HALF ACTIVATION ENERGY IN THE RISING HEAT SIGNAL
Diffusion-controlled Pd₂Si growth at constant heating rate

1. MODEL, CONVENTIONS, CLAIM

Geometry. A flat Pd₂Si layer of thickness x lies between a palladium film and silicon. Two palladium atoms and one silicon atom form one formula unit Pd₂Si. The model has one growing phase and one temperature T throughout the stack.

Growth law. Premises:
– Transport through the layer sets the rate; the interface reactions take up no part of the driving force.
– The concentration difference Δc of the mobile species across the layer is fixed.
– The flux is steady, hence uniform across the layer: J = D Δc/x.
– Each transported atom adds a fixed silicide volume v, so dx/dt = vJ.

With r = dx/dt and K = v D Δc this gives

(1)  x r = K(T),  K(T) = K₀ exp(−E/kT).

Here k is the Boltzmann constant and E the activation energy of D. K₀ is constant. At constant T the integral of (1) is x²/2 = x₀²/2 + Kt, the parabolic law.

Heating. T = Tᵢ + βt with constant β > 0. The layer starts with thickness x₀ at Tᵢ.

Heat signal. The baseline is subtracted and exothermic power counts as positive. Area A and heat q released per silicide volume are constant, and the instrument adds no lag:

(2)  P = A q r.

P and r therefore have the same logarithmic slope. Define the apparent activation energy as the local Arrhenius slope of the signal:

(3)  E_app = −d ln P/d(1/kT) = kT² d ln r/dT.

A positive E_app means a rising signal.

Reduced variable: u = E/kT. It falls during heating, and kT² d/dT = −E d/du.

Claim. Once Φ(T), defined in (5), far exceeds both βx₀²/2 and Φ(Tᵢ), for kT ≪ E and while palladium remains,

(4)  r ≈ r_h,  r_h = √(βEK₀/2k) · exp(−E/2kT)/T,

and E_app is close to E/2, with leading correction −kT.

Origin of the half. By (1), ln r = ln K − ln x. The first term has slope E. The thickness has its own slope, which is subtracted. Both routes determine that second slope: route one integrates the growth law, route two follows the slope itself.

2. ROUTE ONE: INTEGRATE THE GROWTH LAW

Step 1. Thickness. Since d(x²/2)/dt = K and dT = β dt,

(5)  x² = x₀² + (2/β)[Φ(T) − Φ(Tᵢ)],  Φ(T) = ∫₀ᵀ K(T′) dT′.

The lower limit 0 is a mathematical choice; it cancels in the difference.

Step 2. Temperature integral. Put T′ = E/(kv′), so dT′ = −E dv′/(kv′²):

Φ(T) = K₀(E/k) ∫ᵤ^∞ exp(−v′)/v′² dv′.

Shift v′ = u + w and take out exp(−u)/u². Because E/(ku²) = kT²/E,

(6)  Φ(T) = K(T) (kT²/E) g(u),  g(u) = ∫₀^∞ exp(−w)/(1 + w/u)² dw.

This form has the Arrhenius factor outside and a number g inside.

Step 3. Bounds on g. For z ≥ 0 multiply out:

(1 + z)²(1 − 2z + 3z²) = 1 + 4z³ + 3z⁴ ≥ 1,
(1 + z)²(1 − 2z + 3z² − 4z³) = 1 − 5z⁴ − 4z⁵ ≤ 1.

Hence 1/(1 + z)² lies between the two polynomials. Set z = w/u and integrate with ∫₀^∞ wⁿ exp(−w) dw = n!:

(7)  1 − 2/u + 6/u² − 24/u³ ≤ g(u) ≤ 1 − 2/u + 6/u².

So g → 1 for u → ∞.

Step 4. Memory of the start. Collect everything that depends on the start in one number:

(8)  ρ = [βx₀²/2 − Φ(Tᵢ)]/Φ(T),  so that x² = (2/β) Φ(T)(1 + ρ).

The numerator of ρ is fixed and Φ(T) grows, so |ρ| falls during the ramp. 

Step 5. Rate. Insert (6) and (8) into r = K/x:

r = K √(β/[2Φ(1 + ρ)]) = √(βEK/[2kT² g(1 + ρ)]).

The square root halves the exponent of K and turns 1/T² into 1/T:

(9)  r = r_h / √[g(u)(1 + ρ)].

For u → ∞ and ρ → 0 the denominator tends to 1, which is (4).

Step 6. Slope. Differentiate ln r = ln K − ln x directly. From (1), dx/dT = K/(βx), so

E_app = E − kT² K/(βx²).

Use (6) and (8) for x²:

(10)  E_app = E {1 − 1/[2(1 + ρ)g(u)]}.

This contains no expansion. Two regimes follow:
– ρ → ∞: E_app → E. The initial layer controls the diffusion distance, and the slope of K appears in full.
– ρ → 0, u → ∞: E_app → E/2. The thickness then follows x² ≈ (2/β)Φ(T).

Step 7. Corrections. From (7), g = 1 − 2/u + 6/u² + O(u⁻³), so 1/g = 1 + 2/u − 2/u² + O(u⁻³). At ρ = 0,

(11)  E_app = E/2 − kT + (kT)²/E + E·O(u⁻³).

The term −kT is the slope of the explicit factor 1/T. A nonzero ρ adds exactly (E/g) ρ/[2(1 + ρ)] to the value at ρ = 0. For x₀ large enough to make ρ positive, residual memory therefore raises E_app.

3. ROUTE TWO: FOLLOW THE SLOPE, WITHOUT THE TEMPERATURE INTEGRAL

Step 1. New unknown. Let p be the thickness slope in units of E:

(12)  p = (kT²/E) d ln x/dT = −d ln x/du.

Because ln r = ln K − ln x, the definition (3) gives at once

(13)  E_app = E(1 − p).

The task is to show that p approaches 1/2.

Step 2. Equation of motion. With dx/dT = K/(βx),

(14)  p = kT² K/(Eβx²).

As a function of u, T² contributes u⁻² and K contributes exp(−u). Thus ln p = constant − 2 ln u − u − 2 ln x. Differentiate and use (12) for the last term:

(1/p) dp/du = −2/u − 1 + 2p.

Count progress along the ramp by s = uᵢ − u, where uᵢ = E/kTᵢ. Then s grows during heating, and

(15)  dp/ds = p(1 + 2/u − 2p).

Neither x nor an integral of K appears. The equation is of logistic type: a small p grows, and a p above 1/2 + 1/u falls.

Step 3. Upper bound on p. Premise: pᵢ ≤ 1/2 + 1/uᵢ at the start, with pᵢ from (14) at Tᵢ and x₀. Consider the moving line p = 1/2 + 1/u. On it dp/ds = 0, while the line itself rises at d(1/u)/ds = 1/u² > 0. A solution that starts on or below the line cannot pass above it:

(16)  p ≤ 1/2 + 1/u.

Step 4. Lower bound on p. Put m = 1/p. Equation (15) becomes

dm/ds = 2 − m(1 + 2/u) ≤ 2 − m.

So d(m − 2)/ds ≤ −(m − 2). Multiplying by exp(s) and integrating gives

(17)  1/p ≤ 2 + ω,  ω = (1/pᵢ − 2) exp[−(uᵢ − u)].

The quantity ω carries the memory of the start and is wiped out exponentially in u.

Step 5. Apparent energy. Insert (16) and (17) into (13):

(18)  E/2 − kT ≤ E_app ≤ E/2 + Eω/[2(2 + ω)].

When ω ≪ 1 and kT ≪ E, both ends are close to E/2. The lower end also shows that the signal rises as long as kT < E/2.

Step 6. Rate. Replace x by K/r in (14) and solve for r:

(19)  r = (1/T) √(βEKp/k) = r_h √(2p).

The factor exp(−E/2kT)/T stands here before any approximation; p carries all corrections. By (16) and (17),

(20)  1/√(1 + ω/2) ≤ r/r_h ≤ √(1 + 2/u).

This is (4) with error bounds.

Step 7. Coefficients. Seek the memory-free slope as a formal series p = 1/2 + a/u + b/u² + …. In (15), dp/ds = a/u² + …, and the bracket is twice 1/2 + 1/u − p = (1 − a)/u − b/u² + …. Order 1/u requires a = 1. Order 1/u² then requires 1 = −b. Thus p = 1/2 + 1/u − 1/u² + …, and (13) returns the terms of (11).

4. NUMBERS FOR A MODEL LAYER

Inputs. The ramp starts at 300 K with β = 0.5 K/s. Assumed parameters are E = 1.5 eV, K₀ = 50 cm²/s, x₀ = 1 nm, and a palladium supply sufficient for 100 nm of silicide. The results below belong to this model.

Thickness from (5), memory from (8), slope from (10):

T = 400 K:  x = 1.01 nm,  ρ = 45.1,  E_app = 1.48 eV
T = 440 K:  x = 1.55 nm,  ρ = 0.716,  E_app = 1.04 eV
T = 500 K:  x = 14.4 nm,  ρ = 0.00484,  E_app = 0.712 eV
T = 540 K:  x = 56.3 nm,  ρ = 3.16 × 10⁻⁴,  E_app = 0.705 eV

The slope falls along the list as ρ falls. At the last temperature the thickness is still below the supply limit, so the signal has not ended.

The apparent activation energy leaves the full value E, drops below E/2 and then settles close to the line E/2 − kT. Plotted is E_app from (10) against the temperature T reached in the ramp, with E = 1.5 eV, K₀ = 50 cm²/s, x₀ = 1 nm, Tᵢ = 300 K and β = 0.5 K/s held fixed.

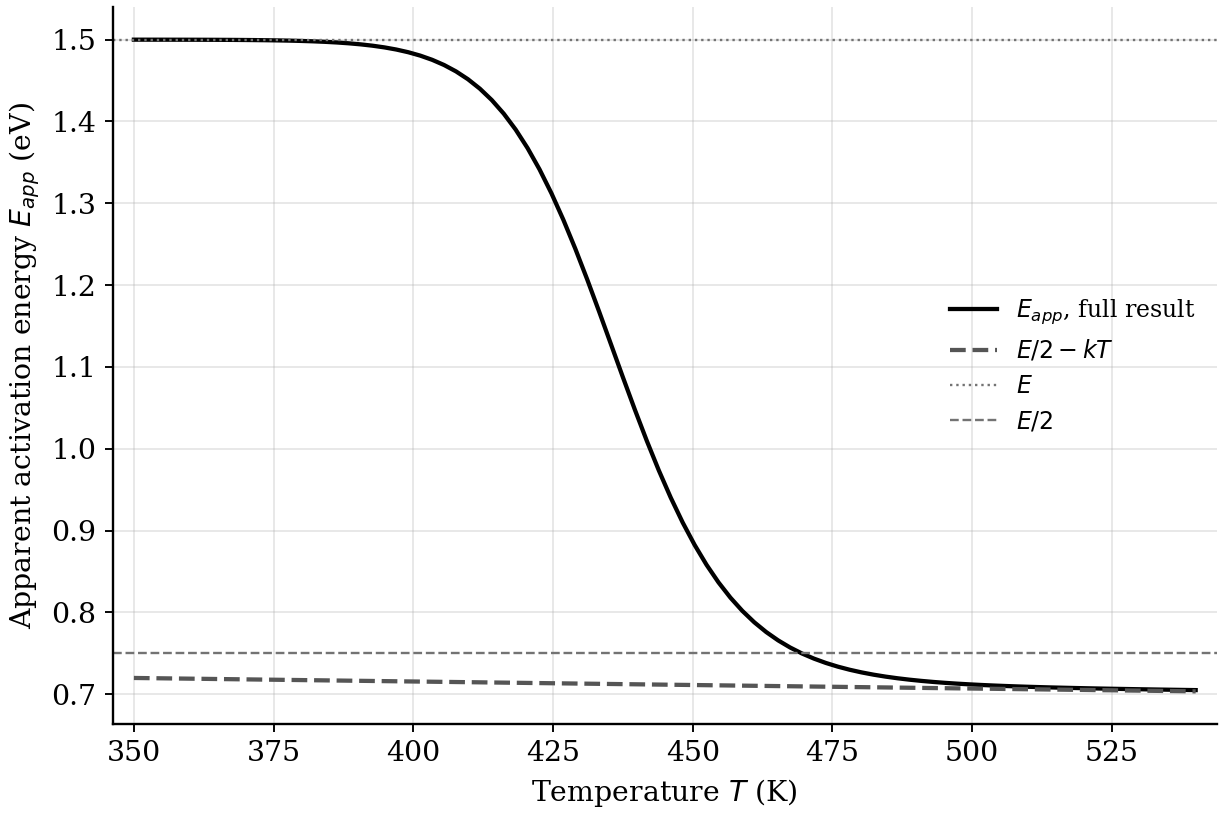

Route two at 540 K. Equation (14) gives pᵢ = 3.27 × 10⁻⁹, which meets the premise of (16). Equation (17) gives ω = 0.00193. The bounds (18) are

0.703 eV ≤ E_app ≤ 0.751 eV,

and the value from (10) lies between them. The rate ratio is r/r_h = 1.030.

Two-point reading. Take the signals P₃ at T₃ = 500 K and P₄ at T₄ = 540 K. Area and heat per volume cancel in their ratio. A plain Arrhenius evaluation,

E₃₄ = k ln(P₄/P₃)/(1/T₃ − 1/T₄),

gives 0.708 eV. Equation (4) says that TP, plotted logarithmically against 1/kT, has slope magnitude E/2. The corresponding estimate is

(21)  E_est = 2k ln(T₄P₄/T₃P₃)/(1/T₃ − 1/T₄),

which gives 1.51 eV. It recovers the input E within one percent. The multiplication by T removes the term −kT, and the factor 2 undoes the square root.

How the full energy returns. Compare two ramps at the same thickness instead of two temperatures in one ramp. At equal x, (1) gives r₄/r₃ = K(T₄)/K(T₃), so the slope between the two runs is E exactly. Equation (5), with the same x₀ and Tᵢ, fixes the second heating rate:

(22)  β₄/β₃ = [Φ(T₄) − Φ(Tᵢ)]/[Φ(T₃) − Φ(Tᵢ)].

For the model, the thickness 14.4 nm reached at 500 K with 0.5 K/s is reached at 540 K with 7.66 K/s. Half the energy belongs to the slope within one ramp; the full energy belongs to the comparison at fixed thickness.

5. WHAT EACH ROUTE ASSUMES

Both routes
– Growth follows x r = K, with a single Arrhenius term and constant K₀.
– The heating rate is constant and the stack has one temperature.
– The signal is proportional to r: constant area, constant heat per silicide volume, subtracted baseline, no instrument lag.
– Palladium and silicon are both still available.
– kT ≪ E, so that the correction −kT is small beside E/2.

Route one
– The temperature integral of K is needed. The Arrhenius form enters through (6).
– The start enters through ρ alone, and |ρ| ≪ 1 is required for (4).
– x₀ = 0 is allowed. Then 1 + ρ = 0 at Tᵢ, and (10) sends E_app to −∞ as T approaches Tᵢ from above: the signal first falls. The half-energy regime begins after Φ(T) has outgrown Φ(Tᵢ).
– In return, (9) and (10) give the rate and slope at every T > Tᵢ, including the passage from E to E/2.

Route two
– The temperature integral is not needed. The Arrhenius form enters through the derivative of ln K.
– x₀ > 0 is required, because pᵢ must be finite. The bound (16) further needs pᵢ ≤ 1/2 + 1/uᵢ, which by (14) means x₀² ≥ kTᵢ²K(Tᵢ)/[βE(1/2 + 1/uᵢ)].
– The ramp must be long enough in u to make ω ≪ 1. This condition replaces |ρ| ≪ 1.
– In return, (18) and (20) bound the slope and the rate from the starting data alone. The series in step 7 is formal; the bounds do not depend on it.

Common result: within one ramp, r ∝ exp(−E/2kT)/T up to the stated corrections, and the rising heat signal has E_app = E/2 − kT to first order in kT/E once the memory of the start has faded.